Splitting an electromigration sample between two stress temperatures

A fixed number N of specimens is to be divided between a lower and a higher stress temperature, so that the median lifetime extrapolated to the use temperature has the smallest statistical uncertainty. With x = 1/(kT), the best division and the variance it gives are

  N_L / N_H = (x_u − x_H) / (x_u − x_L)

  Var_min = (s²/N) [(2x_u − x_L − x_H) / (x_L − x_H)]²

The larger group belongs at the lower stress temperature. This page derives both formulas, works out the cost of using another split, and applies the result to a plan for cobalt lines.

1. Notation and premises

The subscripts L and H mean low and high stress temperature, and u means use. Temperatures are absolute, k is the Boltzmann constant, and ln is the natural logarithm. The use temperature lies below both stress temperatures:

  T_u < T_L < T_H, hence x_u > x_L > x_H.

Note the reversal: the low temperature has the large x. Lifetimes are divided by a fixed reference time, such as one hour, before the logarithm is taken.

The derivation rests on five premises.

(a) At each temperature the lifetime t is lognormal. Its logarithm y = ln t is normal with mean μ(x) and standard deviation s. A normal distribution has its median at its mean, and the logarithm is an increasing function, so μ(x) is the logarithm of the median lifetime.

(b) The width s is the same at both stress temperatures.

(c) The log median follows a straight line in x,

  μ(x) = α + E x,

where E is the activation energy and α is a constant. This is Black's equation at fixed current density, with a prefactor independent of temperature. T is the temperature of the line itself, including any Joule heating.

(d) Lifetimes of different specimens are independent, and each specimen is run until it fails.

(e) The total N = N_L + N_H is fixed, with at least one specimen in each group. The temperatures are fixed and known.

The target is μ_u = μ(x_u) at the stress current density j_s. If the use current density j_u differs and the current exponent n is known, Black's equation adds the constant n ln(j_s/j_u) to μ_u. Adding a constant leaves the variance unchanged, so the same split remains best.

2. The extrapolated log median

Let m_L and m_H be the averages of y in the two groups. The straight line through the points (x_L, m_L) and (x_H, m_H) is

  M(x) = m_H + (m_L − m_H) (x − x_H)/(x_L − x_H).

Evaluate it at x_u and collect the coefficients of the two averages. With the abbreviations

  a = (x_u − x_H)/(x_L − x_H)
  b = (x_u − x_L)/(x_L − x_H)

the coefficient of m_L is a, and that of m_H is 1 − a. Subtracting the definitions gives

  a − b = (x_L − x_H)/(x_L − x_H) = 1,

so 1 − a = −b, and the estimate is

  M_u = a m_L − b m_H.

Both a and b are positive because x_u > x_L > x_H. The minus sign expresses extrapolation: an upward error in m_H tilts the line and pushes the prediction at x_u down.

The estimate is unbiased. The expected values of m_L and m_H are α + E x_L and α + E x_H, so

  ⟨M_u⟩ = α (a − b) + E (a x_L − b x_H).

The first bracket is 1. The second is

  [(x_u − x_H) x_L − (x_u − x_L) x_H]/(x_L − x_H)
  = x_u (x_L − x_H)/(x_L − x_H)
  = x_u,

because the products x_H x_L cancel. Hence ⟨M_u⟩ = α + E x_u = μ_u.

3. Why the line through the averages is the right one

A least-squares fit to all N points gives this same line. For a trial value c of the line at x_L, the sum of squares in the low-temperature group is

  Σ (y_i − c)² = Σ (y_i − m_L)² + N_L (m_L − c)².

The cross term has vanished because deviations from a group average sum to zero. The expression is smallest at c = m_L. The same argument applies at x_H, and a straight line can satisfy both conditions together.

No other linear unbiased estimate has a smaller variance. To see this, give the individual log lifetimes arbitrary weights c_i in group L and d_j in group H, with sums C and D. Unbiasedness for every α and E requires

  C + D = 1
  C x_L + D x_H = x_u.

These two equations have the solution C = a, D = −b. By independence the variance is s² (Σ c_i² + Σ d_j²). Since

  0 ≤ Σ (c_i − C/N_L)² = Σ c_i² − C²/N_L,

the first sum is at least a²/N_L. Likewise the second is at least b²/N_H. Equal weights within each group attain both bounds, and equal weights are what the group averages use. The split found below is therefore best for this whole class of estimates.

4. Variance for any split

An average of N_L independent values with variance s² has variance s²/N_L. The two groups are independent, and a constant factor enters a variance as its square. Therefore

  Var(M_u) = s² (a²/N_L + b²/N_H).

The minus sign in front of b has disappeared in the square: errors from both groups add to the variance.

Let f = N_L/N be the fraction tested at the lower temperature. Then N_H = (1 − f)N and

  Var(M_u) = (s²/N) [a²/f + b²/(1 − f)].

The task is to minimise the square bracket for 0 < f < 1. For the moment f may take any value in this interval; whole specimens are restored in section 6.

5. The minimum, by completing a square

Subtract (a + b)² from the bracket and use the common denominator f(1 − f). The numerator becomes

  a²(1 − f) + b² f − (a + b)² f(1 − f).

Collect the terms one at a time:

  terms in a²: a² [(1 − f) − f(1 − f)] = a² (1 − f)²
  terms in b²: b² [f − f(1 − f)] = b² f²
  terms in ab: −2ab f(1 − f)

Together they form the square [a(1 − f) − b f]². Hence

  a²/f + b²/(1 − f) = (a + b)² + [a(1 − f) − b f]² / [f(1 − f)].

The last term is never negative. It vanishes when a(1 − f) = b f, that is, when

  N_L/N_H = f/(1 − f) = a/b = (x_u − x_H)/(x_u − x_L).

This is the optimal split. What remains of the bracket is (a + b)². Define

  S = a + b = (2x_u − x_L − x_H)/(x_L − x_H).

The least variance is then

  Var_min = s² S²/N,

which is the second formula at the top of the page.

The condition can also be read specimen by specimen. Treating the counts as continuous, an increase in N_L lowers the variance at the rate s² a²/N_L², and an increase in N_H lowers it at the rate s² b²/N_H². At the optimum these rates are equal, so moving a small part of the sample from one group to the other gives no first-order gain.

In terms of absolute temperatures k cancels. Using

  1/T_u − 1/T_H = (T_H − T_u)/(T_u T_H)

and the corresponding expression for T_L, the ratio becomes

  N_L/N_H = T_L (T_H − T_u) / [T_H (T_L − T_u)].

Neither s nor E appears in it. The split can be chosen before either is known, as long as the premises hold.

6. The cost of a different split

The optimal fraction is

  f* = a/(a + b) = a/S.

Since a(1 − f) − b f = a − S f = S(f* − f), the identity of section 5 can be written as

  Var(M_u) = Var_min { 1 + (f − f*)² / [f(1 − f)] }.

The second term in the braces is the fractional increase in variance caused by choosing f instead of f*.

Equal groups. For f = 1/2 the increase is 4(f* − 1/2)². Because a − b = 1,

  f* − 1/2 = (a − b)/(2S) = 1/(2S),

and therefore

  Var(equal groups) = Var_min (1 + 1/S²).

The farther the extrapolation reaches compared with the spacing of the stress temperatures in x, the larger S becomes, and the less is lost by using equal groups.

Whole specimens. The second derivative of a²/f + b²/(1 − f) is 2a²/f³ + 2b²/(1 − f)³, which is positive. The variance thus falls steadily up to f* and rises steadily beyond it. When N f* is not a whole number, the best N_L is one of its two whole-number neighbours that leave both groups occupied. Comparing the variances of these candidates settles the choice.

7. Limits and consequences

Use temperature just below T_L. As x_u approaches x_L from above, b tends to 0, a tends to 1 and f* tends to 1. The prediction then depends on the low-temperature average, and Var_min tends to s²/N, the variance of an average over all N specimens.

Very long extrapolation. As x_u grows with x_L and x_H fixed, a/b tends to 1 and f* tends to 1/2. In this limit the error of the slope dominates, and the slope has its own optimum at equal groups. To check this, write the estimated activation energy as (m_L − m_H)/(x_L − x_H). Its variance is

  s²/[N (x_L − x_H)²] × [1/f + 1/(1 − f)].

The last bracket equals 4 + (1 − 2f)²/[f(1 − f)], which is smallest at f = 1/2. A plan for measuring E therefore calls for equal groups, while a plan for predicting the lifetime at a finite x_u puts more specimens at T_L.

Choice of stress temperatures. From a = 1 + b it follows that

  S = 1 + 2 (x_u − x_L)/(x_L − x_H).

Raising T_H lowers x_H, enlarges the denominator and reduces S. Lowering T_L raises x_L, which reduces the numerator and enlarges the denominator, so S falls again. Both changes reduce Var_min as long as the temperatures stay within the range where premises (a) to (d) hold.

Sample size. A target standard deviation σ for the extrapolated log median requires N ≥ s² S²/σ². Halving σ takes four times as many specimens.

8. Numerical illustration: a test plan for cobalt lines

Cobalt lines are to be stressed at 350 °C and 425 °C, and the median lifetime is wanted at 105 °C. The plan has N = 60 specimens. The common log-lifetime width is an assumed model parameter, s = 0.4, so the uncertainties below belong to the model. The split itself does not depend on s.

Step 1: convert the temperatures. Adding 273.15 K to the Celsius readings gives

  T_u = 378.15 K, x_u = 30.688 eV⁻¹
  T_L = 623.15 K, x_L = 18.622 eV⁻¹
  T_H = 698.15 K, x_H = 16.622 eV⁻¹

Step 2: find the weights.

  a = 7.031
  b = 6.031
  S = a + b = 13.06

Step 3: find the split.

  N_L/N_H = a/b = 1.166
  f* = a/S = 0.5383
  N f* = 32.30

Of the two neighbouring whole numbers, the lower one gives the smaller variance. The plan is therefore 32 specimens at 350 °C and 28 at 425 °C. Rounding to whole specimens raises the variance above Var_min by 0.0098 %.

Step 4: find the uncertainty. For these whole-number groups the standard deviation of the extrapolated log median is

  σ = s √(a²/N_L + b²/N_H) = 0.675.

On the lifetime scale this is a factor exp(σ) = 1.96. Since M_u is a linear combination of independent normal variables, it is itself normal. The interval from the estimated median divided by this factor to the estimated median multiplied by it thus covers the true median with a probability of 68.3 %.

Step 5: compare with equal groups. Testing 30 specimens at each temperature would give a variance 0.586 % above Var_min.

The lowest point of the curves moves to larger f as the use temperature approaches T_L. Plotted is Var(M_u)/Var_min against f for use temperatures of 105 °C, 300 °C and 340 °C, with the stress temperatures fixed at 350 °C and 425 °C. Equal groups lie almost at the minimum for the use temperature of the plan, but well above it for 340 °C.

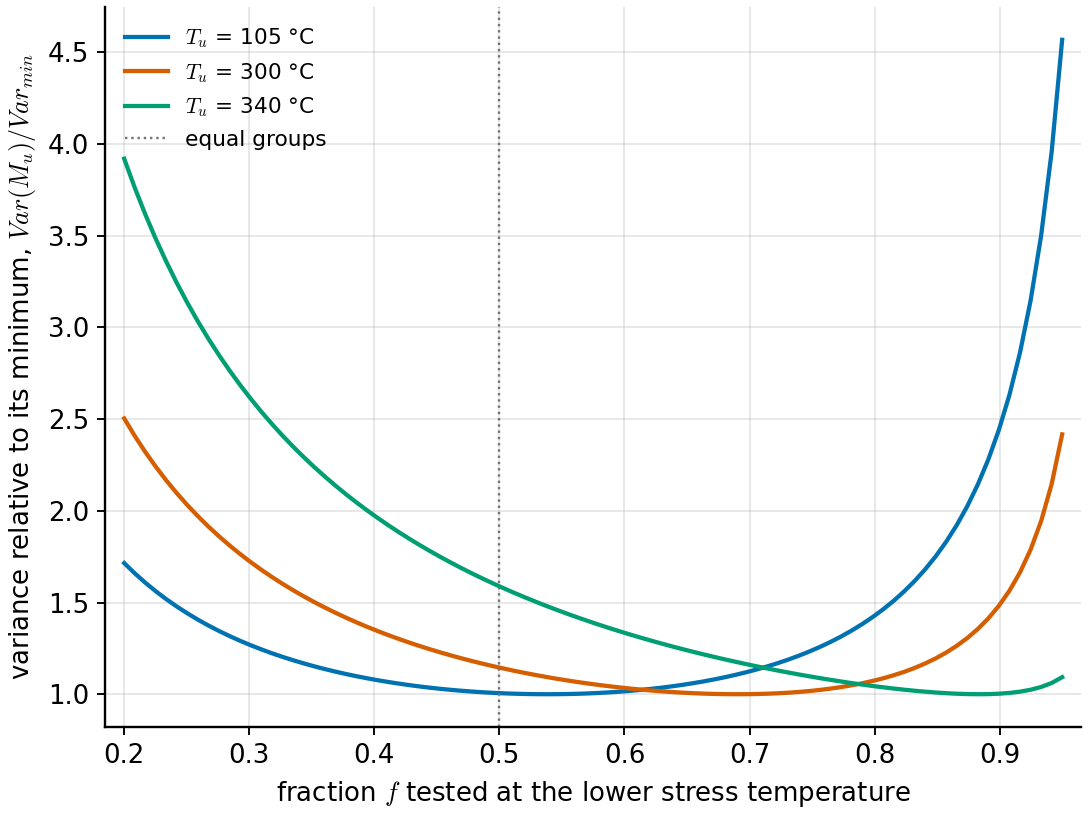

The value of S also shows the price of extrapolation. If the same width s held at the use temperature, the log lifetime of a single specimen run to failure there would estimate μ_u with standard deviation 0.4. That is smaller than the 0.675 obtained from all 60 stressed specimens, because here S² is larger than N.